Growth of fields in an FDTD model of a metal mask film with constant negative permittivity

STATEMENT

Take a uniform, source-free, periodic block on a Yee grid with cell sides Δx_i and time step Δt. Its permeability is μ0 and its relative permittivity is a real constant −|ε| < 0. For a wavevector k define

Q = Σ_i sin²(k_i Δx_i/2)/Δx_i².

Each transverse mode with Q > 0 has a solution that is multiplied at every step by a real factor G > 1, where

G + 1/G = 2 + 4(cΔt)²Q/|ε|. (1)

With G = exp(γ) this reads sinh(γ/2) = cΔt √(Q/|ε|). No Δt > 0 makes G equal to 1.

In a vacuum block that is stable on the same grid, the same mode turns through a phase θ per step, with sin(θ/2) = cΔt √Q. The two rates together fix both parameters:

|ε| = sin²(θ/2)/sinh²(γ/2), Δt = sin(θ/2)/(c√Q). (2)

Errors Δθ and Δγ in the rates carry through, to first order, with the bounds

Δ|ε|/|ε| ≤ cot(θ/2) Δθ + coth(γ/2) Δγ, (3)
δ(Δt)/Δt ≤ ½ cot(θ/2) Δθ. (4)

PROBLEM

A near-field mask calculation at a vacuum wavelength of 405 nm uses cubic cells of side 2 nm. Its silver film is represented by a model medium with a constant permittivity −|ε|. The values of |ε| and Δt were not recorded.

Two periodic test blocks, each 20 cells wide in every direction, are run with the same Δt: one of vacuum, one of the film medium. In each, E_y varies along x with a period of 20 cells and is uniform along y and z. The vacuum block is stable for every mode of the grid. The field at one fixed point, in arbitrary units, is listed below; the values are made for this exercise.

Vacuum
step −12: −0.6408
step 0: 0.8217
step +12: 0.1421

Film medium
step −20: 1.0217
step 0: 0.8214
step +20: 2.6491

Rounding is the sole source of error, at most u = 0.00005 per reading. Find |ε| and Δt with their error bounds.

SOLUTION

For three readings E₋, E₀, E₊ at equal spacing form R = (E₊ + E₋)/(2E₀). Then R = cos(Nθ) in vacuum, with N = 12, and R = cosh(Mγ) in the film medium, with M = 20. The data give

R_vac = −0.30346, θ = 0.15659 rad per step,
R_film = 2.2345, γ = 0.072142 per step.

Equation (2) then yields

|ε| = 4.6999 ± 0.0011,
Δt = (3.33561 ± 0.00015) as, with 1 as = 10^-18 s.

The permittivity is that of the model medium in this run. Of the relative error bound on |ε|, the vacuum readings contribute 8.8 × 10⁻⁵ and the film readings 1.4 × 10⁻⁴.

PROOF OF THE GROWTH LAW

The Yee scheme advances H from step n−½ to n+½ with the curl of E at step n, then E from n to n+1 with the curl of H at n+½. Subtracting two successive E updates and inserting the H update gives, for a relative permittivity ε_r,

E(n+1) − 2E(n) + E(n−1) = −((cΔt)²/ε_r) curl curl E(n). (5)

On a mode exp(ik·r), a centred difference over one cell multiplies by iK_i, where K_i = (2/Δx_i) sin(k_i Δx_i/2). Hence

curl curl E = K²E − K(K·E).

For a transverse mode K·E = 0, and the factor is K² = 4Q. Inserting E(n) ∝ Gⁿ into (5) gives G + 1/G = 2 − 4(cΔt)²Q/ε_r. Setting ε_r = −|ε| gives (1). The two roots have product 1 and a sum above 2, so they are real and positive, and one exceeds 1.

Since G + 1/G − 2 = 4 sinh²(γ/2), the form with γ follows. As Δt → 0, γ/Δt tends to 2c√(Q/|ε|), which is positive. Shortening the step therefore leaves growth in physical time.

PROOF OF THE INVERSION

In the film medium the mode is E(n) = a Gⁿ + b G⁻ⁿ. Adding the readings at ±M gives (a + b)(G^M + G^−M) = 2E₀ cosh(Mγ), whatever the mixture of growing and decaying parts. In vacuum, ε_r = 1 and G = exp(±iθ), so the same sum gives 2E₀ cos(Nθ).

The inverse cosine needs its branch. Stability of every vacuum mode requires (cΔt)²Q < 1 at the largest Q, which is 3/Δx² for cubic cells. For the mode used, √Q = sin(π/20)/Δx, so sin(θ/2) < sin(π/20)/√3. This puts Nθ below 2.171 rad, which is less than π, and the principal value is the right one.

Dividing the squared relations for sin(θ/2) and sinh(γ/2) cancels (cΔt)²Q and gives (2). The film rate γ by itself does not fix both parameters: it depends on Δt and |ε| through (Δt)²/|ε| alone, so multiplying Δt by s and |ε| by s² leaves it unchanged.

PROOF OF THE ERROR BOUNDS

To first order, δR = (δE₊ + δE₋)/(2E₀) − R δE₀/E₀. With each reading in error by at most u,

ΔR = (1 + |R|)u/|E₀|.

Differentiating the two cosines gives

Δθ = ΔR_vac/(N sin Nθ), Δγ = ΔR_film/(M sinh Mγ).

The logarithmic derivatives of |ε| in (2) are cot(θ/2) with respect to θ and −coth(γ/2) with respect to γ. Adding their magnitudes gives (3); the same step for Δt gives (4).

A check without linearisation uses the fact that |ε| falls as either R_vac or R_film rises. Its extremes therefore lie where both ratios take their largest or both their smallest values allowed by rounding. Direct evaluation there gives 4.6989 to 4.7010.

CONSEQUENCE FOR THE MASK CALCULATION

By (1), growth is fastest at the largest Q. With k_i = π/Δx along all three axes, the inferred parameters give G = 2.18 per step. Over one optical period at 405 nm this solution grows by 137 decades.

The wavevector component k_x runs from 0 to π/Δx in the plot of G, for waves along x and along the cell diagonal, with Δx = 2 nm, |ε| = 4.70 and Δt = 3.34 as held fixed. In both directions G rises all the way to the grid limit, and it is larger along the diagonal. The test mode, on the curve for k_y = k_z = 0, grows by a factor of only 1.07 per step.

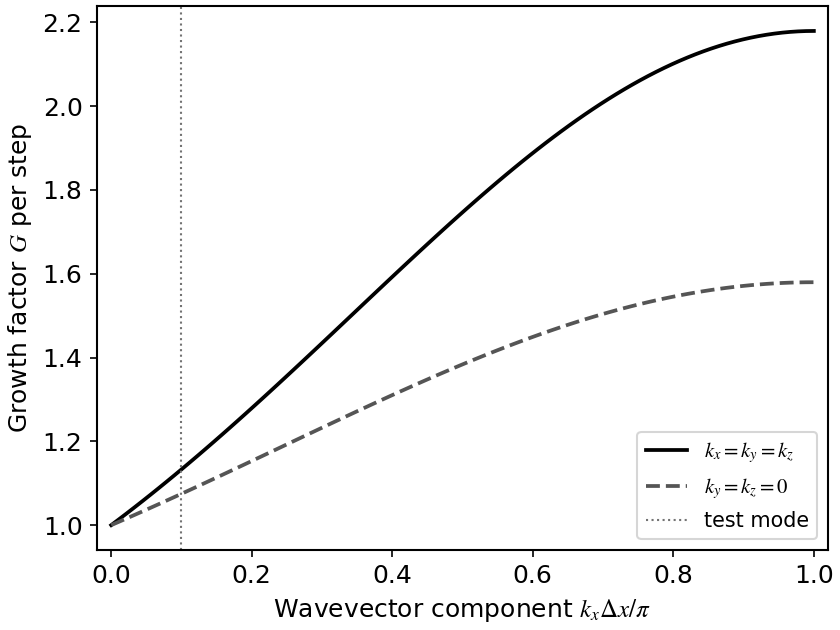

A lossless Drude medium supplies the same permittivity at the operating frequency without this growth. Add a current J with

J(n+½) = J(n−½) + Δt ε0 ωp² E(n),

subtract J(n+½) from curl H in the E update, and replace −|ε| there by a constant ε∞ > 0. The steps that led to (1) now give, for transverse modes,

G + 1/G = 2 − (Δt)²(4c²Q + ωp²)/ε∞.

For longitudinal modes the term 4c²Q is absent. If (Δt)²(4c²Q + ωp²) < 4ε∞ at the largest Q, both roots for every mode are distinct and of modulus 1, and E stays bounded.

At angular frequency ω the updates act as a relative permittivity ε∞ − (ωpΔt)²/(4 sin²(ωΔt/2)). Equating this to −|ε| gives

ωp = (2/Δt) sin(ωΔt/2) √(ε∞ + |ε|).

With an assumed ε∞ = 1 and the inferred |ε| and Δt, the ratio (Δt)²(4c²Q + ωp²)/(4ε∞) at the largest Q is 0.7503. It is below 1, so the uniform Drude block is stable at the time step already in use.